A practice program must find the ground-state energy of two electrons in a harmonic trap of frequency 0.5 hartree, where the exact answer is 2 hartree. It uses the trial function

$$\Psi=(1+r/2)^c\,e^{-\alpha(r_1^2+r_2^2)/2},$$

where $r_1$ and $r_2$ are the electrons' distances from the trap centre and $r$ is the distance between them. The program draws 400 independent pairs of positions from the square of the Gaussian factor alone and averages the local energy $H\Psi/\Psi$, with $H$ the Hamiltonian.

**The need:** a standard error of at most 0.005 hartree, and a true mean within 0.010 hartree of the exact energy. The optimiser that supplies the parameters holds $\alpha$ to ±0.005 bohr⁻². Choose target values for $\alpha$ and $c$, and say how tightly $c$ must be held.

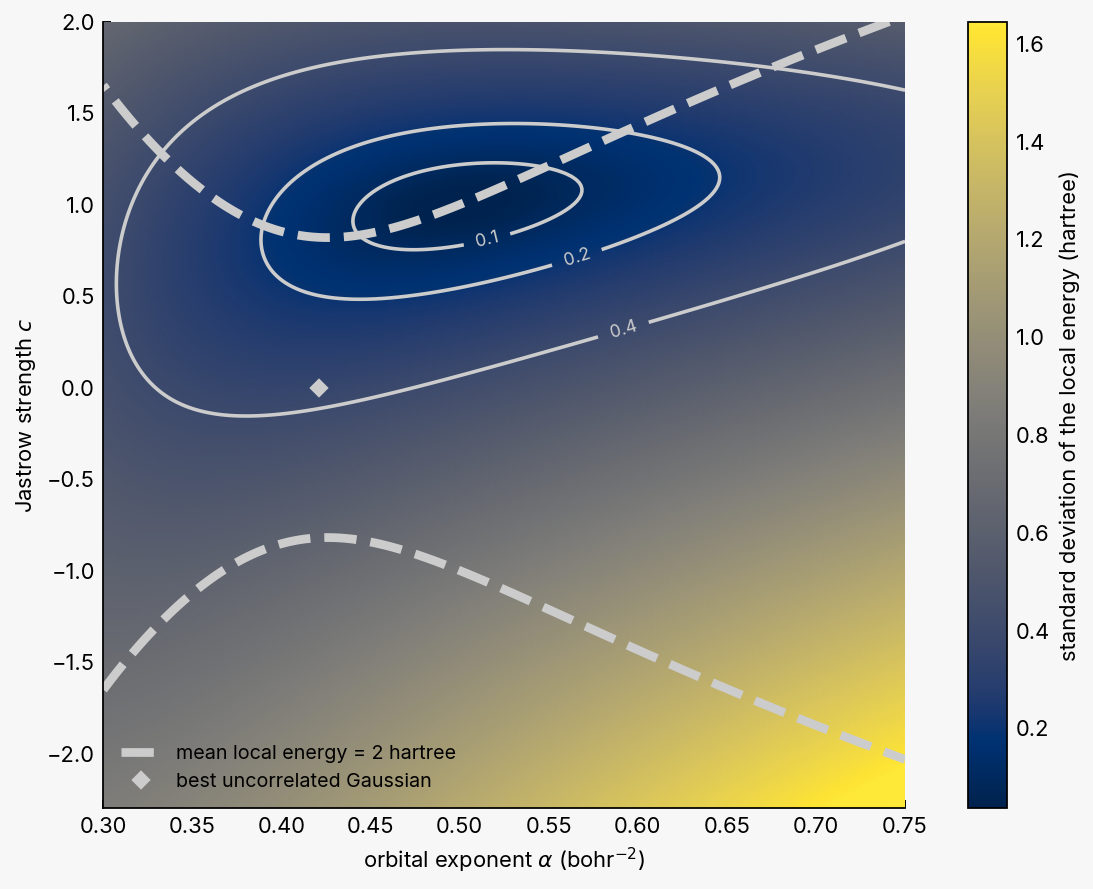

**Step 1: turn the noise limit into a contour.** The standard error is the spread divided by $\sqrt{400}=20$, so the spread may be at most $20\times0.005=0.1$ hartree. Only the inside of the smallest closed contour qualifies. The diamond, the best function with $c=0$, lies outside even the 0.2 contour and would need more than $(0.2/0.005)^2=1600$ samples.

**Step 2: choose the branch.** Both dashed curves have the correct mean. They mirror each other because, with this sampling, the terms linear in $c$ average to zero and only $c^2$ survives. The mean therefore can't tell whether the factor keeps the electrons apart ($c>0$) or crowds them together ($c<0$).

The spread can. Find the lower curve at $\alpha=0.50$, match its colour to the colour bar, divide by 0.005 and square. That branch costs more than ten thousand samples.

The upper curve runs through the darkest part of the map. At $\alpha=0.50$ bohr⁻² and $c=1.00$ the trial function is the exact ground state: every pair of positions gives the same local energy, and the spread is zero. This is the target.

**Step 3: find the margin in $c$.** Go up the vertical line $\alpha=0.50$ from the target to the edge of the 0.1 contour and read $c$ there. Along this line the mean differs from 2 hartree by

$$\Delta E\approx0.064\,(1-c^2)\ \text{hartree}.$$

Your edge value gives a mean about 0.03 hartree too low, three times the permitted offset. The noise would still be acceptable, so the contour alone is too generous a tolerance.

Near $c=1$ the formula has a slope of about −0.128 hartree per unit of $c$. The offset limit therefore allows an error in $c$ of

$$0.010/0.128\approx0.078,$$

provided that $\alpha$ is exact.

**Step 4: pay for the error in $\alpha$.** The dashed curve gives the exchange rate. Between $\alpha=0.50$ and 0.55 its upper branch rises by about 0.2, a slope of 4. Along the curve the mean stays fixed, so a shift in $\alpha$ changes the energy as much as a shift four times as large in $c$, with the opposite sign. The optimiser's ±0.005 thus uses up $4\times0.005=0.02$ of the allowance in $c$, leaving about 0.058.

**Choice:** $\alpha=0.50\pm0.005$ bohr⁻² and $c=1.00\pm0.05$.

**Check the worst case.** The two errors add when one parameter is too high and the other too low, which moves the point across the dashed curve. They then act like an error of $0.05+0.02=0.07$ in $c$, and the mean shifts by

$$0.07\times0.128\approx0.009\ \text{hartree}.$$

This leaves 0.001 hartree of the offset limit. The whole tolerance box also sits well inside the 0.1 contour, so 400 samples suffice.

The narrow margin belongs to the mean, which changes in proportion to a small parameter error even at the exact state. It is also no upper bound to the true energy: raising $c$ further lowers it past 2 hartree. When tuning this program, steer by the smallest spread, not the lowest mean.